L-VALLEY SPLITTING OF A BIAXIALLY STRAINED SiGe LAYER GROWN ON (111)

1. Result

A layer of diamond structure has four conduction-band valleys at the L points, with axes along the cube diagonals. Let the layer be stretched equally by e∥ in all directions of the growth plane and by e⊥ along the growth direction. To first order in strain, growth on (111) gives

E(L1) − E(L3) = (8/9) Ξ_u (e⊥ − e∥).   (1)

L1 is the valley whose axis is the growth direction [111]. L3 stands for each of the other three valleys, which stay degenerate with one another. For growth on (001) the same kind of strain moves all four valleys by the same energy:

E(L) = E_0 + (Ξ_d + Ξ_u/3)(2e∥ + e⊥).   (2)

If the (111) layer is coherent with its substrate and its surface is free of stress, then

E(L1) − E(L3) = −(8/3) Ξ_u e∥ (C11 + 2C12)/(C11 + 2C12 + 4C44).   (3)

With Ξ_u > 0, in-plane tension therefore puts L1 below L3, and in-plane compression puts it above. Sections 3 and 4 prove (1) and (2) by two methods, and section 7 proves (3).

2. Conventions

The axes x, y, z are the cube axes of the unstrained layer. The strain ε is a symmetric 3 × 3 tensor, positive for extension, measured from the relaxed layer. Its off-diagonal elements are tensor shears, half the engineering shears. Tr ε is the sum of the diagonal elements.

The valleys are named by their axes:

A: [1 1 1]
B: [−1 1 1]
C: [1 −1 1]
D: [1 1 −1]

An axis and its opposite denote the same valley, because the two L points differ by a reciprocal lattice vector. On (111), A is L1, while B, C and D are the three L3 valleys.

Energies are electron energies, positive upwards. The strained L point is half of the deformed reciprocal lattice vector, so the phase k·R between two lattice points is unchanged by strain.

The deformation potentials are defined by stretching the crystal by s along one unit vector u, which is the strain ε_ij = s u_i u_j. For a valley with unit axis n:

Ξ_d + Ξ_u = dE/ds at s = 0 for u parallel to n,
Ξ_d = dE/ds at s = 0 for u perpendicular to n.

Thus Ξ_u is the response to a stretch along the valley axis minus the response to a stretch across it. Both derivations show that the second response is the same for every perpendicular u.

With m the unit vector along the growth direction, the biaxial strain is

ε_ij = e∥ δ_ij + (e⊥ − e∥) m_i m_j.   (4)

For (111), m = (1, 1, 1)/√3. Each diagonal element is then (2e∥ + e⊥)/3 and each off-diagonal element is (e⊥ − e∥)/3. For (001), m = (0, 0, 1), and the off-diagonal elements vanish.

An alloy layer is represented by an averaged periodic crystal that has the symmetry of the diamond structure.

3. First derivation: the Hamiltonian of one valley

Step 1: coordinates that move with the crystal. Take the one-electron Hamiltonian H = p²/(2m₀) + V(r), with a local periodic potential and without spin–orbit coupling. Under strain, write r = (1 + ε)r′. The deformed lattice becomes the original lattice in r′, and to first order p = (1 − ε)p′. The kinetic energy becomes

p′²/(2m₀) − Σ_ij ε_ij p′_i p′_j/m₀.

The strained potential, written in r′, has the original period. If it is differentiable in ε, it becomes V(r′) + Σ_ij ε_ij V_ij(r′), where each V_ij has the original period and V_ij = V_ji. Displacements of the atoms within the cell that are linear in strain are included in V_ij.

Step 2: first-order shift. Let ψ be the normalised conduction-band state at valley A, nondegenerate for a given spin. The Bloch phases are unchanged in r′, so first-order perturbation theory gives

ΔE_A = Σ_ij D_ij ε_ij,   D_ij = ⟨ψ| −p_i p_j/m₀ + V_ij |ψ⟩.   (5)

D is real and symmetric. A strain-dependent choice of the zero of potential adds the same energy to all valleys and drops out of their differences.

Step 3: form of D. A rotation T by a third of a turn about [111] maps the unstrained crystal and the L point of valley A onto themselves. Since ψ is nondegenerate, T changes it by a phase factor at most. Rotating crystal and strain together leaves the energy unchanged, so D = T D Tᵀ, which means that D and T commute.

Let n be the unit axis of valley A. From Tn = n follows T(Dn) = D(Tn) = Dn. The vectors left unchanged by T are the multiples of n, so n is an eigenvector of D. In the plane perpendicular to n, D has an eigenvector v because it is symmetric. Then Tv is an eigenvector with the same eigenvalue, and it is not parallel to v. Hence D is a multiple of the unit matrix in that plane.

D therefore has one eigenvalue for the axis and one for the plane. By the definitions of section 2 these are Ξ_d + Ξ_u and Ξ_d:

D_ij = Ξ_d δ_ij + Ξ_u n_i n_j.   (6)

Step 4: the other valleys. Half-turns about x, y and z are rotations of the diamond structure about an atomic site. They carry A into B, C and D respectively. Each valley therefore has the tensor (6) with its own n and the same two constants:

ΔE = Ξ_d Tr ε + Ξ_u Σ_ij n_i ε_ij n_j.   (7)

Step 5: insert the biaxial strain. From (4) and (7),

ΔE = Ξ_d(2e∥ + e⊥) + Ξ_u[e∥ + (e⊥ − e∥)(n·m)²].   (8)

For growth on (111), valley A has (n·m)² = 1. For B, n·m = (−1 + 1 + 1)/3 = 1/3, and the same value holds for C and D. Their common square is 1/9. Thus

ΔE(L1) = Ξ_d(2e∥ + e⊥) + Ξ_u e⊥,
ΔE(L3) = Ξ_d(2e∥ + e⊥) + Ξ_u(8e∥ + e⊥)/9.

Subtraction gives Ξ_u(8e⊥ − 8e∥)/9, which is (1).

For growth on (001), the z component of each n is 1/√3 or −1/√3. All four valleys have (n·m)² = 1/3, and (8) becomes (2).

Step 6: the L point remains a stationary point. Time reversal gives E(k) = E(−k). Since −L differs from L by a reciprocal lattice vector, E(L + q) = E(−L − q) = E(L − q). The energy is even in q, and its gradient at L vanishes for every homogeneous strain. If the unstrained curvatures are positive, continuity keeps them positive for sufficiently small strain. The shift of the L state is then the shift of the valley minimum.

4. Second derivation: permutations of the four valleys

This derivation treats the four valley energies together. It uses neither a Hamiltonian nor the angle between a valley axis and the growth direction.

Step 1: the shifts as functions of strain. Let f_A, f_B, f_C and f_D be the parts of the valley shifts that are linear in ε. Each is a linear combination of the six independent strain elements. If a rotation of the unstrained crystal is applied to both the strain and the valley label, the energy is unchanged.

Step 2: combinations with definite signs. Form

S_0 = f_A + f_B + f_C + f_D,
S_x = f_A + f_B − f_C − f_D,
S_y = f_A − f_B + f_C − f_D,
S_z = f_A − f_B − f_C + f_D.

The half-turn about x exchanges A with B and C with D. The half-turn about y exchanges A with C and B with D. The half-turn about z exchanges A with D and B with C. Consequently S_0 keeps its sign under all three half-turns. S_x keeps its sign under the half-turn about x and changes it under the other two. S_y and S_z behave likewise for their own axes.

Step 3: match the strain elements. The diagonal elements of ε keep their signs under all three half-turns. The element ε_yz keeps its sign under the half-turn about x and changes it under those about y and z. The elements ε_zx and ε_xy follow by cyclic exchange of the axes. A linear relation can connect quantities with the same set of signs and no others. S_0 therefore contains diagonal elements, S_x contains ε_yz, S_y contains ε_zx, and S_z contains ε_xy.

The rotation by a third of a turn about [111] carries x into y, y into z and z into x. It leaves A in place and carries B into C, C into D and D into B. It thereby carries S_x into S_y and S_y into S_z, and makes their coefficients equal. It also makes the coefficients of the three diagonal elements in S_0 equal. With two constants α and β,

S_0 = α Tr ε,   S_x = β ε_yz,   S_y = β ε_zx,   S_z = β ε_xy.   (9)

Step 4: the (001) case. The strain has no off-diagonal elements, so S_x = S_y = S_z = 0. Adding S_x and S_y gives f_A = f_D. Adding S_x and S_z gives f_A = f_C, and adding S_y and S_z gives f_A = f_B. The four valleys remain degenerate, each shifted by α Tr ε/4.

Step 5: express the constants by Ξ_d and Ξ_u. Adding the four combinations gives

f_A = (α/4) Tr ε + (β/4)(ε_yz + ε_zx + ε_xy).   (10)

For a stretch s along the unit vector u, Tr ε = s, and

ε_yz + ε_zx + ε_xy = s[(u_x + u_y + u_z)² − 1]/2.

If u is parallel to [111], the squared sum is 3 and the right side is s. If u is perpendicular to [111], the sum is zero and the right side is −s/2, whatever the direction of u in the plane. The definitions of section 2 become

Ξ_d + Ξ_u = α/4 + β/4,
Ξ_d = α/4 − β/8.

Their difference gives Ξ_u = 3β/8, or β = 8Ξ_u/3. Substitution then gives α/4 = Ξ_d + Ξ_u/3, and the common shift of step 4 is that of (2).

Step 6: the (111) case. Each off-diagonal strain element equals (e⊥ − e∥)/3, so S_x = S_y = S_z. The definitions of the combinations give

f_A − f_B = (S_y + S_z)/2 = β(e⊥ − e∥)/3.

Inserting β = 8Ξ_u/3 yields (8/9)Ξ_u(e⊥ − e∥), which is (1). The differences f_A − f_C = (S_x + S_z)/2 and f_A − f_D = (S_x + S_y)/2 have the same value, so B, C and D remain degenerate.

5. What each route assumes

Both routes assume a homogeneous strain, a response kept to first order, and an averaged crystal with the threefold and twofold rotations named above. Both take e∥ and e⊥ as given. Elastic constants and coherence with a substrate do not enter (1) or (2).

The first route further assumes:
• a one-electron Hamiltonian with a local periodic potential and no spin–orbit coupling;
• a potential that is differentiable in strain when written in co-moving coordinates;
• an L state that is nondegenerate for a given spin.

From these premises it obtains the tensor (6), which gives the valley shift for any homogeneous strain.

The second route further assumes:
• one edge energy for each valley, differentiable at zero strain;
• unchanged edge energies when crystal, strain and valley label are rotated together.

It needs no particular Hamiltonian. It therefore also covers edge energies that include spin–orbit coupling or electron–electron interaction, provided that they meet these two conditions.

6. Check on an explicit band

Consider a model band with one s orbital at each point of a face-centred cubic lattice and hopping to the twelve nearest neighbours. Let the hopping depend on the bond length ℓ as t(ℓ) = t₀ exp[−g(ℓ/ℓ₀ − 1)], where ℓ₀ is the unstrained length. With the site energy as zero, E(k) = Σ_R t(|R|) cos(k·R).

Under biaxial strain on (111), six bonds lie in the growth plane and have hopping t_i. The other six leave the plane and have hopping t_o. Their lengths are

ℓ_i/ℓ₀ = 1 + e∥,
ℓ_o/ℓ₀ = √[(1 + e∥)²/3 + 2(1 + e⊥)²/3].

At valley A the cosine is 1 for every in-plane bond and −1 for every other bond. At valley B it is 1 for two in-plane bonds and −1 for four, while among the out-of-plane bonds it is 1 for four and −1 for two. Hence

E(L1) = 6(t_i − t_o),   E(L3) = −2(t_i − t_o),   E(L1) − E(L3) = 8(t_i − t_o).

To first order, ℓ_o/ℓ₀ = 1 + e∥/3 + 2e⊥/3, so t_i − t_o = (2/3) g t₀ (e⊥ − e∥). The splitting is (16/3) g t₀ (e⊥ − e∥).

The constant Ξ_u of this band follows from E(L1) alone. A stretch along [111] changes E(L1) by 4g t₀ per unit strain. An equal stretch in both in-plane directions changes it by −4g t₀, which is −2g t₀ for one direction. Thus Ξ_u = 6g t₀, and (8/9)Ξ_u = (16/3) g t₀, in agreement with (1).

7. Strain of a coherent layer on (111)

In a coherent layer the substrate fixes e∥, and the stress-free surface fixes e⊥. For (111), Hooke's law for a cubic crystal gives equal diagonal stresses and equal shear stresses:

σ_xx = (C11 + 2C12)(2e∥ + e⊥)/3,
σ_xy = 2C44(e⊥ − e∥)/3.

The traction on the growth plane points along [111] and has magnitude σ_xx + 2σ_xy, with its sign. Setting it to zero gives

(C11 + 2C12)(2e∥ + e⊥) + 4C44(e⊥ − e∥) = 0,

e⊥ = −2e∥ (C11 + 2C12 − 2C44)/(C11 + 2C12 + 4C44),

e⊥ − e∥ = −3e∥ (C11 + 2C12)/(C11 + 2C12 + 4C44).   (11)

Inserting (11) into (1) gives (3). Mechanical stability of a cubic crystal requires C11 + 2C12 > 0 and C44 > 0. The quotient in (3) is then positive, which proves the order of the valleys stated in section 1.

8. Model layer of Si₁₋ₓGeₓ on Ge(111)

Take x = 0.9. The model sets e∥ = μ(1 − x), with an assumed mismatch coefficient μ = 4 %, so the layer is under an in-plane tension of 0.400 %. It also assumes Ξ_u = 16 eV and assigns the elastic constants of Ge to the alloy. The compiled values (M. Råsander 2015) are C11 = 129 GPa, C12 = 48 GPa and C44 = 67 GPa.

Equation (11) gives:

e⊥ = −0.148 %
e⊥ − e∥ = −0.548 %

Equation (1) then gives

E(L1) − E(L3) = −77.9 meV.

L1 is the lowest of the four valleys in this model. The mean energy of the four valleys is [E(L1) + 3E(L3)]/4. Relative to this mean, L1 lies at three quarters of the splitting and L3 at minus one quarter:

L1: −58.4 meV
L3: 19.5 meV

The splitting also fixes how electrons divide among the L valleys. Assume Boltzmann statistics and the same effective density of states for each valley. The fraction in L1 is

F = 1/{1 + 3 exp[(E(L1) − E(L3))/(k_B T)]}.

At T = 300 K the model gives F = 87.2 %, compared with one quarter for four degenerate valleys. Biaxial strain on (001) leaves the fraction at one quarter, because by (2) it moves all four valleys together.

The in-plane strain e∥ runs from compression to tension in the figure, which shows the valley energies of a coherent layer relative to their mean, with Ξ_u = 16 eV and the elastic constants of Ge held fixed. On (111), L1 lies above the three L3 valleys under compression and below them under tension, and it moves three times as far from the mean as they do. On (001) all four valleys stay at the mean for every strain.

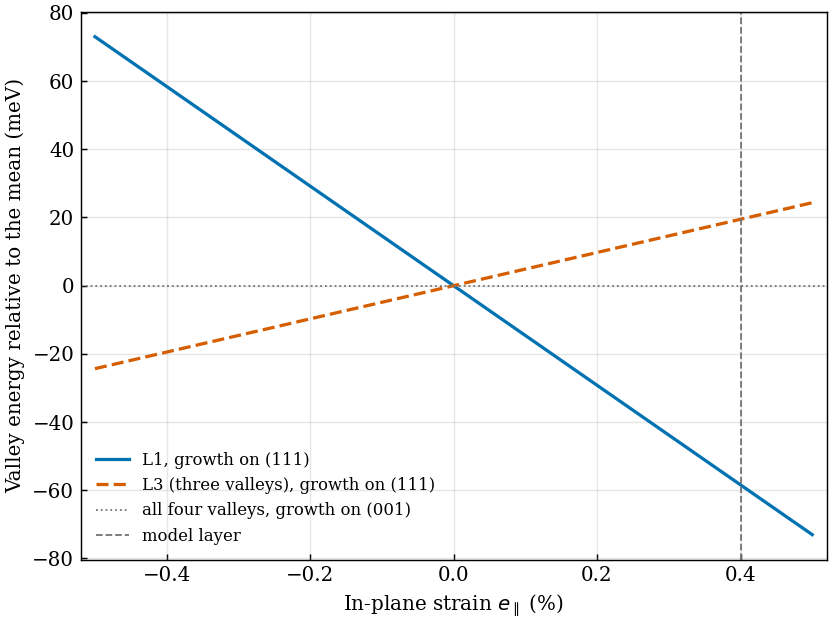

